\paragraph{The problem.}
A model metal edge is misoriented from a high-symmetry direction of its crystal. The mean edge is the $x$ axis, metal fills $y<h(x,t)$, and $p=\partial h/\partial x$ is the slope. An electric field of magnitude $400$ V/m points along $-x$. Three shallow ripples, each on its own stretch of edge, give the values below. They are made for this exercise and rounded as data are; $r$ is the growth rate of the logarithm of the amplitude, with its standard error.
\begin{center}
\begin{tabular}{ccc}
ripple & wavelength (nm) & $r$ (1/s)\\
1 & 3000 & 0.0085 $\pm$ 0.0003\\
2 & 1500 & 0.0125 $\pm$ 0.0004\\
3 & 2000 & 0.0143 $\pm$ 0.0005
\end{tabular}
\end{center}
The crests of ripple 3 also travel toward $-x$ at $v=3.7\pm0.1$ nm/s. Wanted are the logarithmic slope $q=(dM/dp)/M$ of the surface mobility $M$ at $p=0$, the force $F$ on a surface atom along $+x$, the effective charge number $Z$, and the product $\nu M_0$, where $\nu$ is the number of mobile atoms per area and $M_0=M(0)$. The atomic volume $\Omega=0.017$ nm$^3$ and the surface energy $\gamma=1.5$ J/m$^2$ are assumed, so the results belong to the model.

\paragraph{Comment 1: what is being linearised.}
Mobility is velocity per force. Atoms move along the edge, without evaporation or bulk diffusion; temperature, $\nu$ and $\gamma$ are uniform, and $\gamma$ is independent of orientation. With arc length $s$ and tangential force $F_t$, the flux and the conservation law are
\begin{equation}
J=\nu M(p)\left(F_t-\frac{\partial\mu}{\partial s}\right),\qquad
\frac{\partial h}{\partial t}=-\Omega\frac{\partial J}{\partial x}.
\end{equation}
A crest has raised chemical potential, so to first order in $h$
\begin{equation}
\mu=-\Omega\gamma\,\frac{\partial^2h}{\partial x^2}.
\end{equation}

\paragraph{Comment 2: the ripple disturbs the current too.}
The force is proportional to the tangential field, and that field changes at the same order as $M$. Take a half-plane of uniform conductivity with no current through its edge, and write $h=\varepsilon e^{ikx+\lambda t}$. For an undisturbed field component $E_0$ along $x$, the potential is $-E_0x+\phi_1$. Laplace's equation and zero normal current give
\begin{equation}
\left.\frac{\partial\phi_1}{\partial y}\right|_{y=0}=-ikE_0h,
\qquad
\phi_1=-iE_0\,\mathrm{sgn}(k)\,h\,e^{|k|y}.
\end{equation}
The tangential field is therefore $E_0(1-|k|h)$, and $F_t=F(1-|k|h)$. The field is weakened at a crest when $F$ has either sign.

\paragraph{Comment 3: growth and travel separate.}
Insert $M=M_0(1+qp)$ and keep first order:
\begin{equation}
J_1=\nu M_0\left(iqFk-F|k|-i\Omega\gamma k^3\right)h .
\end{equation}
Since $\lambda h=-i\Omega kJ_1$,
\begin{equation}
\lambda=\Omega\nu M_0\left(qFk^2-\Omega\gamma k^4+iFk|k|\right).
\end{equation}
The disturbed field enters the imaginary part, so it moves the ripple without changing its growth rate. Define
\begin{equation}
a=\Omega\nu M_0qF,\qquad b=\Omega^2\nu M_0\gamma,\qquad c=\Omega\nu M_0F .
\end{equation}
For $k>0$ the growth rate and the crest velocity are
\begin{equation}
r=ak^2-bk^4,\qquad \frac{dx_{\rm crest}}{dt}=-ck .
\end{equation}
The flat edge is unstable when $qF>0$, for wavenumbers $0<k^2<qF/(\Omega\gamma)$. Setting $dr/d(k^2)=0$ gives the fastest wavelength
\begin{equation}
\lambda_f=2\pi\sqrt{\frac{2b}{a}}=2\pi\sqrt{\frac{2\Omega\gamma}{qF}} .
\end{equation}

\paragraph{Comment 4: where the sign of $q$ comes from.}
Let $M=G(\theta)$, where $\theta$ is the angle from the high-symmetry direction, and let $G$ be smooth and even in $\theta$. At $p=0$ one has $d\theta/dp=1$, so $q=G'(\theta_0)/G(\theta_0)$ for misorientation $\theta_0$. This vanishes at $\theta_0=0$ and changes sign with $\theta_0$. Of two mirrored misorientations with $q\neq0$, one is unstable under a given force.

The side of the metal matters as well. With metal at $y>h$, both the conservation law and $\mu$ change sign, and the growth rate becomes $-ak^2-bk^4$. Take a line much wider than the ripple wavelengths considered, and treat each of its two parallel edges as the edge of a half-plane. If inversion symmetry gives both the same $M(p)$, then for $qF>0$ the upper edge is unstable and the lower one stable. Reversing the current exchanges them.

\paragraph{Comment 5: inversion without a fit.}
Write $K_i=k_i^2$ and $\Delta=K_2-K_1$. Ripples 1 and 2 give two linear equations, $r_i/K_i=a-bK_i$, with solution
\begin{equation}
a=\frac{1}{\Delta}\left(\frac{K_2}{K_1}r_1-\frac{K_1}{K_2}r_2\right),\qquad
b=\frac{1}{\Delta}\left(\frac{r_1}{K_1}-\frac{r_2}{K_2}\right).
\end{equation}
The travel of ripple 3 gives $c=v/k_3$; its direction, toward $-x$, makes $c$ and hence $F$ positive. The parameters follow from
\begin{equation}
q=\frac ac,\qquad F=\frac{\Omega\gamma c}{b},\qquad
\nu M_0=\frac{b}{\Omega^2\gamma},\qquad Z=-\frac{F}{e|E_0|},
\end{equation}
where $e>0$ is the elementary charge and the minus sign expresses that the field points along $-x$. Numerically, $a=2350$ nm$^2$/s, $c=1180$ nm$^2$/s and $\sqrt{b/a}=199$ nm.

Growth rates alone give the product $qF$ once $\Omega\gamma$ is known, through $a/b=qF/(\Omega\gamma)$. The crest velocity separates its two factors.

\paragraph{Comment 6: errors in $a$ and $b$ are correlated.}
Let the errors $\delta r_1$, $\delta r_2$ and $\delta v$ be independent and small, and take the wavelengths and the field as exact. Linear propagation gives
\begin{equation}
(\delta a)^2=\frac{1}{\Delta^2}\left[\left(\frac{K_2\delta r_1}{K_1}\right)^2+\left(\frac{K_1\delta r_2}{K_2}\right)^2\right],
\end{equation}
\begin{equation}
(\delta b)^2=\frac{1}{\Delta^2}\left[\left(\frac{\delta r_1}{K_1}\right)^2+\left(\frac{\delta r_2}{K_2}\right)^2\right],
\end{equation}
\begin{equation}
C_{ab}=\frac{1}{\Delta^2}\left[\frac{K_2(\delta r_1)^2}{K_1^2}+\frac{K_1(\delta r_2)^2}{K_2^2}\right]>0 .
\end{equation}
Here $C_{ab}$ is the covariance. Because $c$ comes from $v$, its error is independent of both, and
\begin{equation}
\left(\frac{\delta q}{q}\right)^2=\left(\frac{\delta a}{a}\right)^2+\left(\frac{\delta v}{v}\right)^2,\qquad
\left(\frac{\delta F}{F}\right)^2=\left(\frac{\delta b}{b}\right)^2+\left(\frac{\delta v}{v}\right)^2 .
\end{equation}
The relative error of $Z$ equals that of $F$, and the relative error of $\nu M_0$ is $\delta b/b$. The fastest wavelength depends on the ratio $b/a$, so the covariance enters:
\begin{equation}
\left(\frac{\delta\lambda_f}{\lambda_f}\right)^2=\frac14\left[\left(\frac{\delta a}{a}\right)^2+\left(\frac{\delta b}{b}\right)^2-\frac{2C_{ab}}{ab}\right].
\end{equation}
This gives 1.1\%; omitting $C_{ab}$ would give 3.5\%.

An error in the assumed $\gamma$ acts differently. At fixed data $F$ and $Z$ scale as $\gamma$, and $\nu M_0$ as $1/\gamma$, while $q=a/c$ and $\lambda_f=2\pi\sqrt{2b/a}$ stay unchanged.

\paragraph{Comment 7: the unused growth rate is a test.}
The growth rate of ripple 3 did not enter the inversion. Its prediction is
\begin{equation}
r_3^{\rm pred}=\frac{K_3}{\Delta}\left[\frac{K_2-K_3}{K_1}\,r_1+\frac{K_3-K_1}{K_2}\,r_2\right],
\end{equation}
and the squares of the two coefficients multiply $(\delta r_1)^2$ and $(\delta r_2)^2$ in its variance. The result, $0.0141\pm4.0 \times 10^{-4}$ 1/s, differs from the datum by less than their combined standard error.

The measured growth rate of ripple 3 is compared with the curve $r=ak^2-bk^4$ fixed by ripples 1 and 2 alone, drawn against the wavelength $2\pi/k$ with $a$ and $b$ held at their inverted values. The datum lies slightly above the curve, on the long-wavelength side of the maximum at $\lambda_f=1770$ nm.

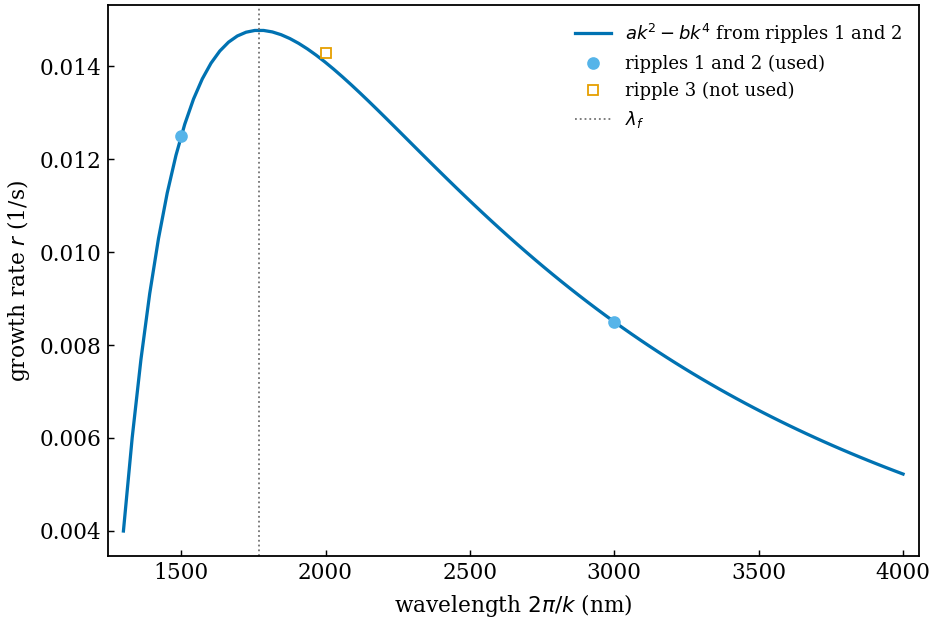

\paragraph{Answer.}
With standard errors from the data, at the assumed $\Omega$ and $\gamma$:
\begin{center}
\begin{tabular}{ll}
$q$ & 1.99 $\pm$ 0.095\\
$F$ & 2.01 $\pm$ 0.13 eV/mm\\
$Z$ & −5.03 $\pm$ 0.33\\
$\nu M_0$ & 34.4 $\pm$ 2.0 1/(eV ns)\\
$\lambda_f$ & 1770 $\pm$ 20 nm
\end{tabular}
\end{center}
Both $q$ and $F$ are positive, so this edge is unstable; reversing the current makes $qF$ negative and every ripple in the linear model decays.